\section*{Shot-noise limit of height in phase-shifting interferometry}

I want the standard deviation of the surface height that one camera pixel delivers when the counting of photoelectrons is the sole source of noise. My premises are as follows.

Monochromatic light of wavelength $\lambda$ travels in a medium of refractive index one and meets the sample at normal incidence. Fields carry the time factor $e^{-i\omega t}$, so a path of length $\ell$ contributes the factor $e^{2\pi i\ell/\lambda}$. The sample wave and the reference wave are mutually coherent, equally polarised and uniform over the pixel. The height $h$ is positive towards the instrument. I record $N$ frames and hold the reference phase during frame $k$ at
\begin{equation}
\delta_k=\frac{2\pi k}{N},\qquad k=0,1,\dots,N-1 .
\end{equation}
These steps are free of error, and neither the sample nor the illumination changes during the sequence. The count $X_k$ in frame $k$ is a Poisson variable of mean $\mu_k$. Counts in different frames and different pixels are independent. Angle brackets denote expectation values, and phases are in radians.

\subsection*{Problem 1. From height to counts}

The reference wave alone would give a mean of $n_r$ electrons per frame and the sample wave alone $n_s$, both positive. Find $\mu_k$ as a function of $h$ and identify the fringe visibility.

\paragraph{Solution.}
I normalise the fields so that a squared modulus is a mean count. The reference field is then $\sqrt{n_r}\,e^{i\delta_k}$. Raising the surface by $h$ shortens the round trip by $2h$, so the sample field is $\sqrt{n_s}\,e^{i(\chi-4\pi h/\lambda)}$. The constant $\chi$ collects the phase change on reflection and the imbalance of the two arms at $h=0$. The squared modulus of the sum of the fields is
\begin{equation}
\mu_k=n\,(1+V\cos\theta_k),\qquad \theta_k=\phi+\delta_k ,
\label{eq:mean}
\end{equation}
with
\begin{equation}
n=n_r+n_s,\qquad V=\frac{2\sqrt{n_rn_s}}{n_r+n_s},\qquad \phi=\frac{4\pi h}{\lambda}-\chi .
\label{eq:phase}
\end{equation}
Since $(\sqrt{n_r}-\sqrt{n_s})^2\ge0$, I have $0<V\le1$. Over a period the fringe swings between $n(1-V)$ and $n(1+V)$. The difference of these extremes divided by their sum is $V$, which is therefore the visibility. The means repeat when $h$ changes by $\lambda/2$, so the counts determine the height modulo $\lambda/2$.

\subsection*{Problem 2. Sums over equally spaced steps}

Evaluate $\sum_k e^{iq\theta_k}$ for a positive integer $q$. Use it to sum products of $\sin\theta_k$ and $\cos\theta_k$, and record how many frames each result needs.

\paragraph{Solution.}
The sum is a geometric series of ratio $\rho=e^{2\pi iq/N}$, and $\rho^N=1$. If $N$ divides $q$, every term equals $e^{iq\phi}$. Otherwise the sum is proportional to $(1-\rho^N)/(1-\rho)=0$. Thus
\begin{equation}
\sum_{k=0}^{N-1}e^{iq\theta_k}=
\begin{cases}
N e^{iq\phi}, & N \text{ divides } q,\\
0, & \text{otherwise.}
\end{cases}
\label{eq:geo}
\end{equation}
For $N\ge3$ the harmonics $q=1$ and $q=2$ drop out. The first of these facts makes $n$ the average of $\mu_k$ over the frames. The second, with the double-angle formulas, gives
\begin{equation}
\sum_k\sin^2\theta_k=\sum_k\cos^2\theta_k=\frac N2,\qquad
\sum_k\sin\theta_k\cos\theta_k=0 .
\label{eq:quadratic}
\end{equation}
The cubic products that I shall need contain the first and third harmonics:
\begin{equation}
\begin{aligned}
\cos\theta\sin^2\theta&=\tfrac14(\cos\theta-\cos3\theta),\\
\sin\theta\cos^2\theta&=\tfrac14(\sin\theta+\sin3\theta),\\
\cos^3\theta&=\tfrac14(3\cos\theta+\cos3\theta).
\end{aligned}
\label{eq:cubic}
\end{equation}
For $N\ge4$ the harmonic $q=3$ drops out as well, and each of these three products sums to zero over the frames. Finally, $\cos^2\theta\sin^2\theta=(1-\cos4\theta)/8$, so that
\begin{equation}
\sum_k\cos^2\theta_k\sin^2\theta_k=\frac N8\qquad(N\ge5).
\label{eq:quartic}
\end{equation}

\subsection*{Problem 3. The synchronous estimator}

Define
\begin{equation}
Z=\sum_k X_k\,e^{-i\delta_k},\qquad \hat\phi=\arg Z ,
\label{eq:estimator}
\end{equation}
with $\hat\phi=0$ if $Z=0$. Show that for $N\ge3$ this estimator returns $\phi$ when the counts equal their means, without knowledge of $n$ or $V$.

\paragraph{Solution.}
I write the cosine in \eqref{eq:mean} as two exponentials and obtain
\begin{equation}
\langle Z\rangle=n\sum_k e^{-i\delta_k}+\frac{nV}{2}\,Ne^{i\phi}+\frac{nV}{2}\,e^{-i\phi}\sum_k e^{-2i\delta_k}.
\end{equation}
The two remaining sums are complex conjugates of \eqref{eq:geo} at $\phi=0$, with $q=1$ and $q=2$. Both vanish for $N\ge3$, which leaves
\begin{equation}
\langle Z\rangle=A\,e^{i\phi},\qquad A=\frac{NnV}{2}.
\label{eq:signal}
\end{equation}
The amplitude $A$ is positive, so the argument of $\langle Z\rangle$ is $\phi$ modulo $2\pi$, whatever the values of $n$ and $V$. With two frames the last sum survives and $\langle Z\rangle=2nV\cos\phi$ is real, so that $\phi$ and $-\phi$ cannot be told apart.

\subsection*{Problem 4. From count noise to phase error}

For $N\ge3$, express the phase error to first order in the fluctuations $\xi_k=X_k-\mu_k$, and find the condition under which the expansion parameter is small.

\paragraph{Solution.}
I rotate $Z$ by the true phase and divide by the signal amplitude. By \eqref{eq:signal},
\begin{equation}
\frac{Ze^{-i\phi}}{A}=1+x+iy ,
\end{equation}
where the noise components along and across the signal are
\begin{equation}
x=\frac1A\sum_k\xi_k\cos\theta_k,\qquad y=-\frac1A\sum_k\xi_k\sin\theta_k .
\label{eq:xy}
\end{equation}
The phase error $\varepsilon=\hat\phi-\phi$, reduced to the interval $(-\pi,\pi]$, is the imaginary part of $\ln(1+x+iy)$. For $x^2+y^2<1$ the series of the logarithm gives
\begin{equation}
\varepsilon=y-xy+x^2y-\tfrac13y^3+\dots
\label{eq:series}
\end{equation}
To first order the error is $y$, the component across the signal.

The variance of a Poisson variable equals its mean, and the frames are independent. Hence $\langle\xi_k\rangle=0$, $\langle\xi_k^2\rangle=\mu_k$, and $\langle\xi_j\xi_k\rangle=0$ for $j\ne k$. The first-order error therefore has zero mean, and the mean square of the expansion parameter is
\begin{equation}
\langle x^2+y^2\rangle=\frac{1}{A^2}\sum_k\mu_k=\frac{4}{NnV^2}.
\end{equation}
From here on I add the premise $NnV^2\gg1$, which makes this quantity small.

\subsection*{Problem 5. The phase variance}

Find the first-order variance $\sigma_\phi^2=\langle y^2\rangle$ for $N\ge4$, and compare it with the case $N=3$.

\paragraph{Solution.}
When I square $y$ in \eqref{eq:xy} and average, the cross terms between frames vanish. Each frame contributes its own variance $\mu_k$, weighted by $\sin^2\theta_k$:
\begin{equation}
\sigma_\phi^2=\frac1{A^2}\sum_k\mu_k\sin^2\theta_k
=\frac{n}{A^2}\left[\sum_k\sin^2\theta_k+V\sum_k\cos\theta_k\sin^2\theta_k\right].
\label{eq:split}
\end{equation}
The first sum is $N/2$ by \eqref{eq:quadratic}. The second describes the greater noise of the bright frames and the smaller noise of the dark ones, and it vanishes for $N\ge4$ by \eqref{eq:cubic}. Inserting $A=NnV/2$, I find
\begin{equation}
\sigma_\phi^2=\frac{Nn}{2A^2}=\frac{2}{NnV^2}\qquad(N\ge4).
\label{eq:varphi}
\end{equation}
This variance does not depend on $\phi$.

For $N=3$ the third harmonic survives in \eqref{eq:geo}, and the second sum in \eqref{eq:split} equals $-\tfrac34\cos3\phi$. Then
\begin{equation}
\sigma_\phi^2=\frac{2}{3nV^2}\left(1-\frac V2\cos3\phi\right)\qquad(N=3).
\end{equation}
Three frames suffice to recover the phase, but the noise then depends on the height being measured. This is the reason for the condition $N\ge4$.

\subsection*{Problem 6. The height noise}

Convert \eqref{eq:varphi} into a standard deviation of height, taking the fringe order as known. Then find the standard deviation of a step between two flat terraces with equal $n$, $V$ and $\chi$, each averaged over $M$ pixels.

\paragraph{Solution.}
Inverting \eqref{eq:phase} gives the estimate $\hat h=\lambda(\hat\phi+\chi)/(4\pi)$, where the known fringe order fixes the multiple of $2\pi$ in $\hat\phi$. The height error is $\lambda\varepsilon/(4\pi)$, and so
\begin{equation}
\boxed{\;\sigma_h=\frac{\lambda}{4\pi}\,\frac1V\sqrt{\frac{2}{Nn}}\;}
\label{eq:result}
\end{equation}
This holds to leading order for $NnV^2\gg1$, with $N\ge4$ equally spaced steps over one period, independent Poisson counts and reflection at normal incidence.

The frame number and the count enter through their product $Nn$, the mean total count of the pixel. Spreading a fixed total over more frames leaves $\sigma_h$ unchanged, and halving $\sigma_h$ at fixed visibility takes four times the total. A wrong value of $\chi$ shifts $\hat h$ by a constant and leaves its variance unchanged.

The mean of $M$ independent pixels has variance $\sigma_h^2/M$. In the difference of the two terrace means the common $\chi$ cancels and the variances add:
\begin{equation}
\sigma_{\mathrm{step}}=\sigma_h\sqrt{\frac2M}.
\label{eq:step}
\end{equation}

\subsection*{Problem 7. The size of the next term}

For $N\ge5$, find the first correction to \eqref{eq:result} in an expansion in $1/n$ at fixed $N$ and $V$.

\paragraph{Solution.}
By the Chernoff bound for Poisson variables, the probability that $x^2+y^2$ exceeds $1/4$ falls exponentially with $n$. The error $\varepsilon$ is bounded, so those outcomes contribute to no power of $1/n$, and I may average the series term by term. Squaring \eqref{eq:series} gives, through fourth degree,
\begin{equation}
\varepsilon^2=y^2-2xy^2+3x^2y^2-\tfrac23y^4+\dots
\label{eq:square}
\end{equation}
The calculation of Problem 5, repeated with the other sums in \eqref{eq:quadratic} and \eqref{eq:cubic}, gives $\langle x^2\rangle=\sigma_\phi^2$ and $\langle xy\rangle=0$.

Every cumulant of a Poisson variable equals its mean, and cumulants of independent variables add. A joint cumulant of $x$ and $y$ of order $j\ge2$ is therefore a weighted sum of the $\mu_k$ divided by $A^j$, and it scales as $n^{1-j}$. The third moment is such a cumulant. With \eqref{eq:cubic} and \eqref{eq:quartic} it becomes
\begin{equation}
\langle xy^2\rangle=\frac1{A^3}\sum_k\mu_k\cos\theta_k\sin^2\theta_k
=\frac{NnV}{8A^3}=\frac{V^2}{4}\,\sigma_\phi^4 .
\end{equation}
Up to terms of order $n^{-3}$, the fourth moments are sums of products of second moments: $\langle x^2y^2\rangle=\sigma_\phi^4$ and $\langle y^4\rangle=3\sigma_\phi^4$. Moments of fifth and higher degree are of order $n^{-3}$ or smaller. Because $\langle xy\rangle=0$, the bias $\langle\varepsilon\rangle$ is of order $n^{-2}$ or smaller, and its square does not enter at the order kept. The average of \eqref{eq:square} is thus the variance,
\begin{equation}
\operatorname{Var}\varepsilon=\sigma_\phi^2+\left(1-\frac{V^2}{2}\right)\sigma_\phi^4+O(n^{-3}).
\end{equation}
Taking the square root, I find that \eqref{eq:result} is multiplied by $1+\eta$, with
\begin{equation}
\eta=\frac12\left(1-\frac{V^2}{2}\right)\sigma_\phi^2=\frac{1-V^2/2}{NnV^2}.
\label{eq:eta}
\end{equation}

\subsection*{Problem 8. Dependence on the estimator}

Suppose that $n$ and $V<1$ are known and that $N\ge4$. Compare \eqref{eq:varphi} with the first-order variance of the maximum-likelihood estimator of the phase.

\paragraph{Solution.}
Apart from a term independent of $\phi$, the Poisson log-likelihood is $\sum_k(X_k\ln\mu_k-\mu_k)$. With a prime for $d/d\phi$, it is stationary where $\sum_k(X_k-\mu_k)\,\mu_k'/\mu_k=0$. I linearise this condition about the true phase and obtain the error $F^{-1}\sum_k\xi_k\,\mu_k'/\mu_k$, where
\begin{equation}
F=\sum_k\frac{(\mu_k')^2}{\mu_k}=nV^2\sum_k\frac{\sin^2\theta_k}{1+V\cos\theta_k}
\label{eq:fisher}
\end{equation}
is the Fisher information. Since $\langle\xi_k^2\rangle=\mu_k$, this error has variance $1/F$. The Cauchy--Schwarz inequality gives
\begin{equation}
\left(\sum_k\sin^2\theta_k\right)^2\le\left(\sum_k\mu_k\sin^2\theta_k\right)\left(\sum_k\frac{\sin^2\theta_k}{\mu_k}\right).
\end{equation}
The left side is $N^2/4$, and the factors on the right are $Nn/2$ and $F/(nV)^2$. Hence $1/F\le2/(NnV^2)=\sigma_\phi^2$.

Equality requires the same $\mu_k$ in all frames with $\sin\theta_k\ne0$. For $N\ge5$ there are at least three such frames, and three distinct angles within one period cannot share a cosine. The inequality is then strict. Equation \eqref{eq:result} is therefore the shot-noise limit of the synchronous estimator, and an estimator that weights each frame by its inverse variance can fall below it.

\subsection*{Problem 9. A copper film}

A copper film is measured at $\lambda=780\,\mathrm{nm}$ with $N=6$ frames and a mean of $n=5000$ electrons per pixel and frame. Model the film as a reflector with the same $\chi$ everywhere and with an assumed visibility $V=0.8$. Results that depend on this visibility belong to the model.

(a) A made-up reading of one pixel is, in order of $k$, $8230$, $4560$, $1345$, $1780$, $5450$ and $8635$ electrons. Find the height, with the origin chosen so that $\chi=0$.

(b) Find the standard deviation of the height and its first correction.

(c) Compare with the maximum-likelihood estimator at the phase found in (a).

(d) Find how many pixels per terrace bring the standard deviation of a step in the film below $0.1\,\mathrm{nm}$.

\paragraph{Solution.}
(a) For six frames the real and imaginary parts of \eqref{eq:estimator} are
\begin{equation}
\begin{aligned}
\operatorname{Re}Z&=X_0-X_3+\tfrac12(X_1-X_2-X_4+X_5)=9650,\\
\operatorname{Im}Z&=\tfrac{\sqrt3}{2}\,(X_4+X_5-X_1-X_2)=7084.
\end{aligned}
\end{equation}
Both are positive, so $\hat\phi$ lies in the first quadrant and equals $0.633\,\mathrm{rad}$. The height is $\hat h=39.3\,\mathrm{nm}$, modulo $\lambda/2=390\,\mathrm{nm}$.

(b) The mean total count is $Nn=30000$, and $NnV^2=19200$ meets the premise of Problem 4. Equation \eqref{eq:varphi} gives $\sigma_\phi=0.0102\,\mathrm{rad}$. One radian corresponds to a height $\lambda/(4\pi)=62.1\,\mathrm{nm}$. From \eqref{eq:result}, the given wavelength and counts fix the product $V\sigma_h=0.507\,\mathrm{nm}$, and at the assumed visibility
\begin{equation}
\sigma_h=0.634\,\mathrm{nm}.
\end{equation}
Six frames satisfy the condition of Problem 7, and \eqref{eq:eta} gives a relative correction $\eta=3.5 \times 10^{-5}$.

(c) I take the phase from (a) as the true phase and evaluate \eqref{eq:fisher}. With $n$ and $V$ known, the maximum-likelihood height has the standard deviation $\lambda/(4\pi\sqrt F)=0.556\,\mathrm{nm}$, which is $0.878$ times the synchronous value.

With six frames the maximum-likelihood noise stays below the constant synchronous value at every phase, whereas the synchronous noise with three frames swings between 0.491 nm and 0.750 nm. I plot these first-order standard deviations of the height against $\phi$ for $\lambda=780\,\mathrm{nm}$, the assumed $V=0.8$ and the same total count $Nn=30000$. All three curves are even in $\phi$ and repeat after $2\pi/3$, so the interval from $0$ to $\pi/3$ shows every value they take.

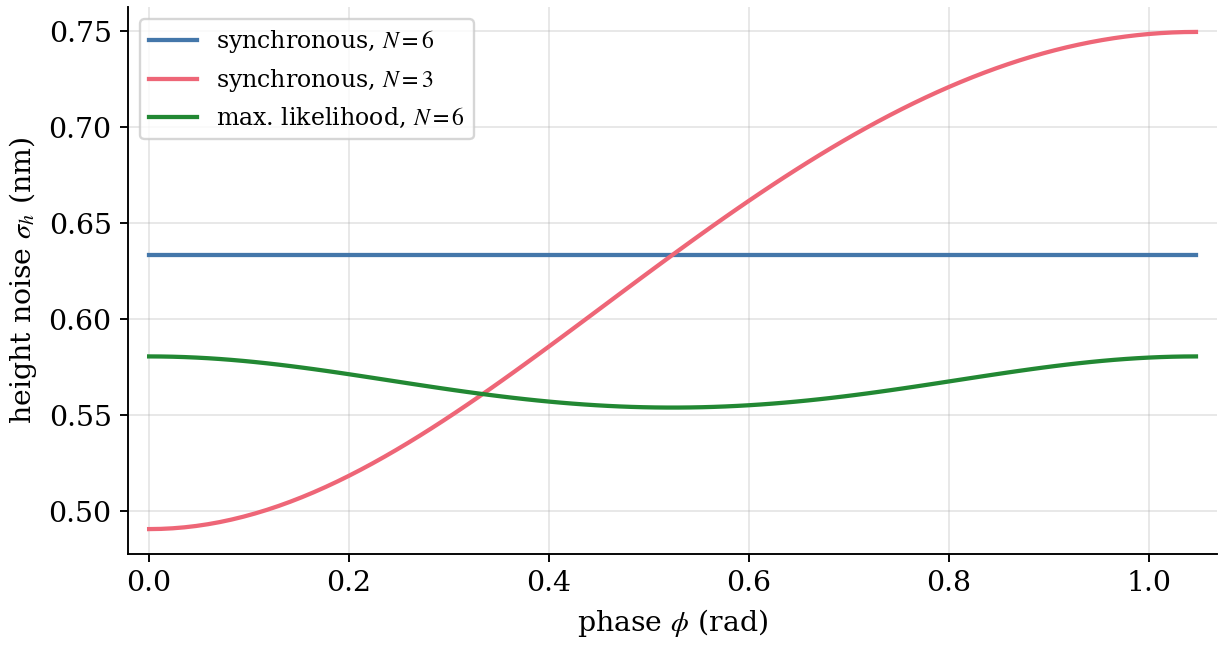

(d) By \eqref{eq:step} I need $M$ to exceed $2\sigma_h^2$ divided by the square of the target, that is, $M>80.3$. With the synchronous estimator, $M=81$ pixels on each terrace reduce the single-pixel noise of $0.634\,\mathrm{nm}$ to a standard deviation of $0.0995\,\mathrm{nm}$ for the step in the model copper film.